Rate bias from a Gaussian error in a calculated barrier

1. Premises and notation

I want to relate the rate of one elementary etch step, as predicted from a calculated barrier, to the true rate of that step. I use three premises.

P1. At absolute temperature T the step has the rate constant

r = A exp(−E/kT). (1)

Here E > 0 is the true barrier per reaction event, k is Boltzmann's constant and A > 0 is a prefactor. The supply of etchant gas is held fixed and is included in A. Throughout, division by kT means division by the product of k and T.

P2. The atomistic calculation returns the barrier E′ = E + δ. The error δ is a Gaussian random variable with mean zero and standard deviation s > 0. A prime marks a calculated quantity. Angle brackets ⟨ ⟩ denote the average over δ, that is, over the possible outcomes of the calculation for one and the same step. The true barrier E is a fixed number.

P3. The prediction uses the same A and T as (1), and it uses the Arrhenius form for every real value of E′:

r′ = A exp(−E′/kT). (2)

A Gaussian error can make E′ negative, and P3 then gives r′ > A. In section 6 I replace P3 by a rule that sets negative barriers to zero, and I derive how the result changes.

I define the reduced uncertainty σ and the reduced error z by

σ = s/kT, z = δ/s.

By P2, z has the standard normal density

φ(z) = exp(−z²/2)/√(2π).

I write Φ(x) for the integral of φ from −∞ to x. Since φ is even and normalised, Φ(−x) = 1 − Φ(x) and Φ(0) = 1/2.

2. Distribution and median of the predicted rate

I divide (2) by (1). The prefactor and the true barrier cancel, and the ratio of predicted to true rate is

X = r′/r = exp(−δ/kT) = exp(−σz). (3)

The distribution of X is therefore fixed by the single number σ. Because X decreases strictly with z, the event X ≤ x, for any x > 0, is the event z ≥ −(ln x)/σ. Its probability is

P(X ≤ x) = 1 − Φ(−(ln x)/σ) = Φ((ln x)/σ). (4)

This is the lognormal distribution. The median is the value of x at which (4) equals 1/2. Since Φ increases strictly, this requires ln x = 0, so

median of r′ = r. (5)

The prediction is too high with probability 1/2 and too low with probability 1/2. Its logarithm is unbiased as well, because ⟨ln X⟩ = −σ⟨z⟩ = 0.

For any a > 0, the interval −a ≤ z ≤ a maps by (3) onto

exp(−aσ) ≤ X ≤ exp(aσ), with probability 2Φ(a) − 1. (6)

An error bar that is symmetric in the barrier thus becomes an interval with the same factor above and below the true rate.

3. Mean of the predicted rate

The mean, the variance and the partial averages needed later all follow from one integral. For a real number n, (3) gives Xⁿ = exp(−nσz). I multiply by φ(z) and complete the square in the exponent:

−nσz − z²/2 = n²σ²/2 − (z + nσ)²/2.

The first term on the right does not depend on z, and the second is the exponent of a shifted normal density. Hence

Xⁿ φ(z) = exp(n²σ²/2) φ(z + nσ). (7)

I integrate from z₁ to z₂ and substitute u = z + nσ, which moves both limits by nσ:

∫ Xⁿ φ(z) dz = exp(n²σ²/2) [Φ(z₂ + nσ) − Φ(z₁ + nσ)]. (8)

For z₁ → −∞ and z₂ → +∞ the bracket tends to 1, so

⟨Xⁿ⟩ = exp(n²σ²/2). (9)

The true rate is not random, so ⟨r′⟩ = r⟨X⟩. Setting n = 1 gives the bias factor, which I call B:

B = ⟨r′⟩/r = exp(σ²/2) = exp(s²/(2k²T²)). (10)

Equations (5) and (10) are the central result. Under P1 to P3 the median prediction equals the true rate, while the mean prediction exceeds it by the factor B, whatever the values of A and E.

I can confirm the direction of the bias without the integral. The errors z and −z have equal density, and the average of their two rate ratios is

[exp(−σz) + exp(σz)]/2 = cosh(σz),

which exceeds 1 for z ≠ 0. In each such pair, the rate gained by lowering the barrier is larger than the rate lost by raising it.

Setting n = 2 in (9) gives ⟨X²⟩ = exp(2σ²) = B⁴. The variance of X is then B⁴ − B², and division of its square root by the mean B gives

(standard deviation of r′)/⟨r′⟩ = √(B² − 1). (11)

I can also solve (10) for the uncertainty that a chosen tolerance allows. Taking logarithms, the condition B ≤ B₀, with B₀ > 1, is equivalent to

s ≤ kT √(2 ln B₀). (12)

4. Which errors carry the mean

The fraction of ⟨X⟩ contributed by errors between z and z + dz is Xφ(z) dz/B. By (7) with n = 1,

Xφ(z)/B = φ(z + σ). (13)

This weight is a normal density of unit width centred at z = −σ. In energy units it has the standard deviation s and the centre

δ* = −σs = −s²/kT. (14)

By the symmetry of (13) about its centre, half of the mean comes from errors below δ*. The probability of such an error is Φ(−σ), which tends to zero as σ grows.

A prediction exceeds the mean prediction when exp(−σz) > exp(σ²/2), that is, when z < −σ/2. Therefore

P(r′ > ⟨r′⟩) = Φ(−σ/2) < 1/2. (15)

The shift (14) also appears in the temperature dependence. For this step I take A, E and s to be independent of T and write β = 1/kT. Equations (1) and (10) give

ln⟨r′⟩ = ln A − βE + β²s²/2.

I define the apparent activation energy as the negative slope of this logarithm with respect to β:

−d ln⟨r′⟩/dβ = E − βs² = E − s²/kT. (16)

The Arrhenius plot of the mean prediction is thus curved, with an apparent activation energy below E. By (5), the plot of the median prediction is straight and returns E.

5. Rescaling and averaging predictions

Suppose I divide each prediction by a constant C > 0. The ratio X/C has the mean B/C and the median 1/C. An unbiased mean requires C = B and an unbiased median requires C = 1. Since B > 1, no constant achieves both.

The logarithmic error of the rescaled prediction is ln(X/C) = −σz − ln C. On squaring and averaging, the cross term vanishes because ⟨z⟩ = 0, and ⟨z²⟩ = 1 leaves

⟨[ln(X/C)]²⟩ = σ² + (ln C)². (17)

This is smallest at C = 1. Division by B removes the bias of the mean, but it lowers the median to r/B and raises the mean square logarithmic error from σ² to σ² + σ⁴/4.

Now suppose I have N calculations of the same barrier. As an added premise, their errors are mutually independent and each obeys P2. If I average the N predicted rates, the expectation remains Br, because expectation is linear. Variances of independent variables add, so by (11) the standard deviation of this average, relative to its expectation, is √((B² − 1)/N).

If I average the N barriers first and then apply (2), the rate ratio is the product of N independent factors of the form exp(−σz/N). By (9) with n = 1/N, each factor has the mean exp(σ²/(2N²)). The mean of a product of independent factors is the product of their means, so the bias factor becomes

B(N) = [exp(σ²/(2N²))]ᴺ = exp(σ²/(2N)). (18)

The averaged barrier error is still distributed symmetrically about zero, so the median rate is still r. Averaging independent barriers drives the bias factor towards 1 as N grows, whereas averaging their rates leaves it at B.

6. Barriers that are not allowed to be negative

By (14), the mean is carried by calculated barriers around E − s²/kT, which can be negative even though E is positive. I therefore replace P3 by a second rule: the prediction uses max(E′, 0) in place of E′ in (2), so that it cannot exceed A. I call the resulting rate ratio X₊ and its mean B₊, and I define b = E/s.

The calculated barrier is negative when z < −b. In that range, which has the probability Φ(−b), the ratio takes the constant value

X₊ = A/r = exp(E/kT) = exp(σb).

For z ≥ −b the ratio is still exp(−σz). By (8) with n = 1, z₁ = −b and z₂ → +∞, this second range contributes B[1 − Φ(σ − b)] = BΦ(b − σ) to the mean. Adding the two parts gives

B₊ = BΦ(b − σ) + exp(σb) Φ(−b). (19)

The median is unchanged. Since E > 0, the barrier used lies below E when z < 0 and above E when z > 0, and each case has the probability 1/2.

Two bounds follow. Raising a negative barrier to zero lowers the predicted rate, so X₊ ≤ X for every z, and B₊ ≤ B. The last term of (19) is positive, so B₊ ≥ BΦ(b − σ). Together these give

0 ≤ 1 − B₊/B ≤ Φ(σ − b). (20)

Because b − σ = (E − s²/kT)/s, the relative shortfall of B₊ from B is at most Φ(−m), for a chosen number m, whenever

E ≥ s²/kT + ms. (21)

This is a sufficient condition for using (10) under the second rule, to the tolerance Φ(−m).

In the opposite limit b → 0, (19) tends to BΦ(−σ) + 1/2. The first term is the integral of exp(−σz)φ(z) over z > 0, which is less than 1/2 because the exponential is below 1 there. For a sufficiently small true barrier the second rule therefore gives B₊ < 1, and the bias of the mean changes direction.

7. Numerical illustration: XeF₂ on silicon

I model one elementary step of the reaction of XeF₂ with silicon by P1 to P3 at T = 300 K. I take the barrier uncertainty of 0.08 eV as the standard deviation s of P2. The numbers below are those of this Gaussian error model.

The thermal energy is kT = 0.02585 eV, so σ = 3.095 and σ²/2 = 4.788. Equation (10) gives

B = ⟨r′⟩/r = 120,

while the median of r′/r is 1. By (6) with a = 1, the prediction lies between 0.0453 and 22.1 times the true rate with a probability of 68.3 %. By (15), it exceeds its own mean with a probability of 6.09 %.

By (14), half of the mean comes from calculations that underestimate the barrier by more than 0.248 eV, and these have a probability of 0.099 %. By (16), the apparent activation energy of the mean rate lies below the true barrier by the same 0.248 eV.

To hold the bias factor at or below 2, (12) requires s ≤ 0.0304 eV. With N = 10 independent calculations at the original uncertainty, averaging the barriers reduces the bias factor to 1.61 by (18). Averaging the rates leaves it at 120, with a standard deviation of 38.0 times that expectation.

Finally I apply the rule that forbids negative barriers to a single calculation. With m = 3, condition (21) keeps the shortfall of B₊ from B at or below 0.135 % for true barriers of at least 0.488 eV. I evaluate (19) for two assumed model barriers, one on each side of this value; neither is a datum for XeF₂ on silicon. For an assumed E = 0.5 eV the shortfall is 0.037 %, within the bound of 0.080 % from (20). For an assumed E = 0.2 eV, which is below s²/kT, the shortfall is 60.5 %. The mean prediction is then 120 times the true rate for the higher model barrier and 47.4 times the true rate for the lower one, and in both cases the median prediction equals the true rate.

The ratio of the mean prediction to the true rate is plotted against the true barrier E for both rules, at T = 300 K and s = 0.08 eV, together with the lower bound BΦ(b − σ). Under P3 it is B = 120 for every barrier, whereas B₊ from (19) starts at 0.618 for E → 0, below the median ratio of 1, and rises towards B. It still falls visibly short at E = s²/kT, but beyond the 0.488 eV of condition (21) the two rules give practically the same mean.

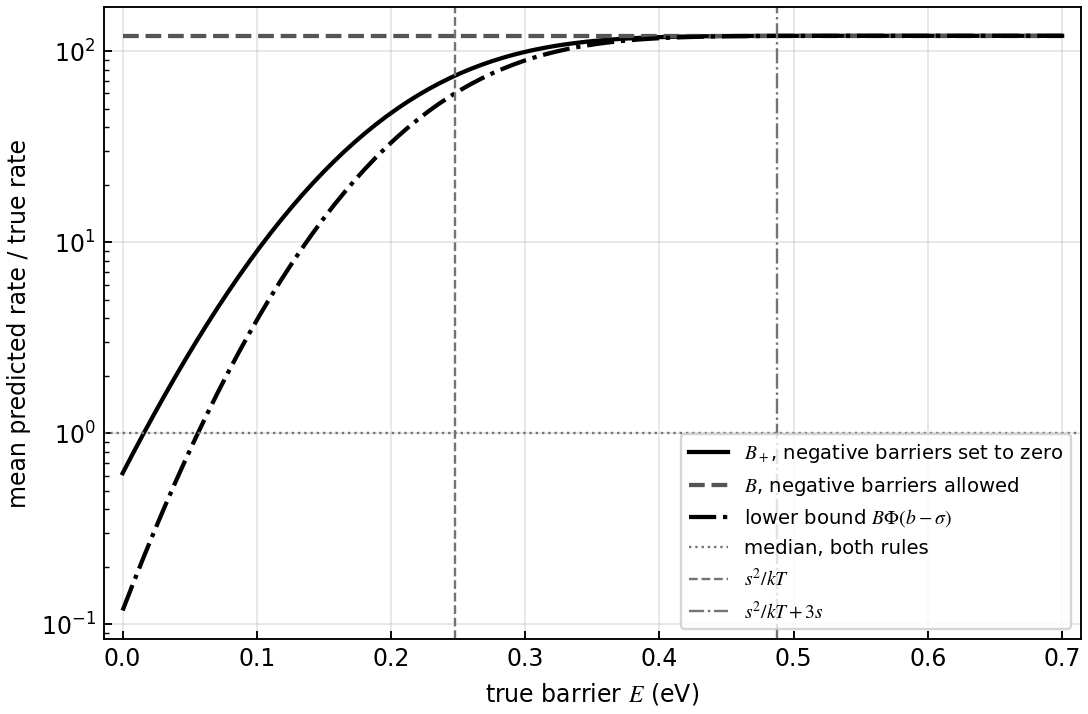

